The ohmic junction behind the load-line current

Student: The cell is a transistor with a junction between its source and ground. The current is said to be

I₀ = (1 + kRV₀ − √(1 + 2kRV₀)) / (kR²).

Where does that assume anything about the junction beyond its having a resistance R?

Lecturer: Let's derive it and watch for the step. Let u be the source voltage, which is also the voltage across the junction. The gate voltage VG and the threshold VT are fixed, and V₀ = VG − VT is positive. The transistor follows the square law in saturation, with no dependence on drain voltage:

I = (k/2)(V₀ − u)².

Saturation requires a drain-to-source voltage of at least V₀ − u, so the drain must sit at V₀ or higher above ground. The junction stays in one magnetic state throughout.

Student: So far the junction hasn't appeared.

Lecturer: It enters now, through u = RI with a constant R. That is the assumption. Write x = V₀ − u for the remaining overdrive. Equating the two currents gives

(kR/2)x² + x − V₀ = 0.

The positive root obeys kRx₀ = s − 1, where s = √(1 + 2kRV₀). Then I₀ = (V₀ − x₀)/R is the formula you quoted. The junction voltage is

u₀ = RI₀ = V₀(s − 1)/(s + 1).

Student: And if the resistance depends on voltage, the quadratic is gone. Doesn't the whole result go with it?

Lecturer: The closed form goes, but we can expand around it. Suppose the junction current reverses sign, with unchanged size, when the voltage is reversed. Its power series then has odd terms alone, and the first one after the linear term is cubic. Take that term to be positive and write

J(u) = (u/R)(1 + u²/Vc²).

Here R is the resistance in the limit of zero voltage. At u = Vc the junction carries twice the ohmic current.

Student: Then I can give you the correction without any expansion. The junction conducts better by the fraction u₀²/Vc², so the current rises by that fraction.

Lecturer: That would hold if the source voltage stayed at u₀. Does it?

Student: The transistor would have to supply more current at the same overdrive. It can't, so the source voltage has to fall.

Lecturer: Then put u = u₀ + δ into the balance

(k/2)(V₀ − u)² = (u/R)(1 + u²/Vc²)

and keep terms of first order in 1/Vc². The left side changes by −kx₀δ. The right side changes by δ/R + u₀³/(RVc²). Hence

δ(1 + kRx₀) = −u₀³/Vc².

The bracket is s, so

δ = −u₀³/(sVc²).

The source voltage does fall. The transistor current changes by

ΔI = −kx₀δ = ((s − 1)/(sR)) · u₀³/Vc².

Divide by I₀ = u₀/R:

ΔI/I₀ = (u₀²/Vc²)(1 − 1/s).

Your fraction is there, multiplied by 1 − 1/s, which lies between 0 and 1.

Student: So a narrow transistor hides the effect?

Lecturer: Yes, and for two reasons. Insert u₀:

ΔI/I₀ = (V₀²/Vc²) · (s − 1)³ / (s(s + 1)²).

Both (s − 1)/s and (s − 1)/(s + 1) grow with s, and s grows with k. A wider transistor puts more voltage on the junction and also holds that voltage more firmly. The fraction goes to zero for small k and to V₀²/Vc² for large k.

Student: Give me numbers. My fast cache cell has a low resistance-area junction of 1000 Ω.

Lecturer: We take that as the zero-voltage R. The rest is a model: assume k = 4 mA/V², V₀ = 0.6 V and Vc = 0.8 V. Then kRV₀ = 2.40 and s = 2.41.

The ohmic formula gives I₀ = 0.248 mA, with u₀ = 0.248 V across the junction. Your estimate u₀²/Vc² is 9.60 percent. The factor 1 − 1/s is 0.585, which leaves a correction of 5.62 percent, or 0.0139 mA.

Student: That's a first-order term. Why should I trust it at this voltage?

Lecturer: Solve the full balance numerically for the same cubic junction. The source voltage comes out at 0.239 V and the current at 0.260 mA. The full increase over I₀ is therefore 0.0126 mA, or 5.06 percent. The first-order term has the right sign and is somewhat too large here.

Student: Then I'd avoid the problem altogether. I measure the junction at its operating voltage, call the ratio of voltage to current R, and use the old formula.

Lecturer: At that one operating point you'd be right. Define Rop = u/I at the solution. Then u = RopI holds there by definition, and the same quadratic returns the same current. In our model Rop is 918 Ω, and the closed formula with this value gives 0.260 mA, in agreement with the full solution.

Student: So the assumption costs nothing.

Lecturer: Now double the width, which doubles k, and keep your Rop.

Student: The source voltage rises, so the ratio I measured belongs to the old voltage.

Lecturer: Exactly. With the old Rop the formula predicts 0.337 mA. The full balance gives 0.349 mA, so the prediction is low by 3.32 percent of the full value. A fitted resistance moves the error from the current itself to its dependence on width.

Student: Width is what I care about. The ohmic formula says that widening gives diminishing returns because the current approaches V₀/R. If the junction conducts better as the voltage rises, does that limit disappear?

Lecturer: It moves. The source voltage stays below V₀, so the junction current stays below J(V₀). From the square law,

V₀ − u = √(2I/k).

With I bounded, the right side goes to zero as k grows. Thus u approaches V₀, and the current approaches

J(V₀) = (V₀/R)(1 + V₀²/Vc²).

For our parameters the ohmic ceiling is 0.600 mA and the new one is 0.938 mA. The ratio exceeds one by V₀²/Vc², which is also the large-k limit of the first-order fraction.

The plot below shows the current against k, with the zero-voltage R = 1000 Ω, V₀ = 0.6 V and Vc = 0.8 V held fixed. The full balance climbs past the ohmic ceiling V₀/R towards J(V₀), while the ohmic formula with the zero-voltage R stays below V₀/R. With your Rop, measured at k = 4 mA/V², the formula meets the full balance at that k and falls increasingly short of it as the transistor is widened.

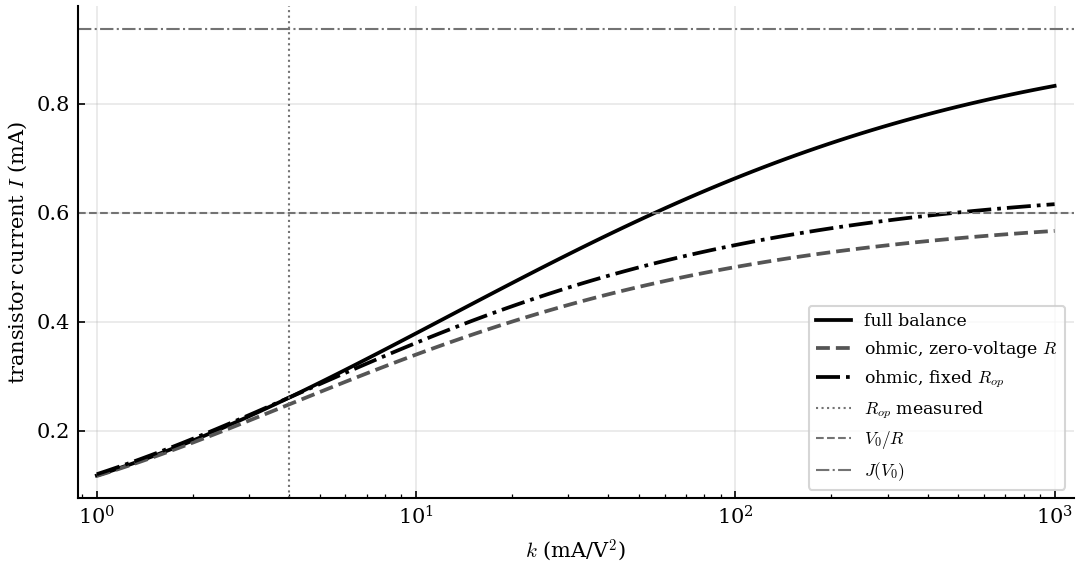

Student: And the return on doubling the width?

Lecturer: The ohmic formula with the zero-voltage R multiplies the current by 1.28. The full balance multiplies it by 1.34. Widening pays more than the ohmic formula says, but doubling the width still falls short of doubling the current.

Student: Then my summary is this. Constant R enters when u is replaced by RI. Without it, the first correction is u₀²/Vc² times 1 − 1/s, and in this model cell that comes to 5.62 percent.

Lecturer: Yes, provided the transistor stays saturated with a fixed threshold and the junction keeps its magnetic state. The percentage belongs to the assumed k, V₀ and Vc. With other values, compute s and u₀ first, then the correction.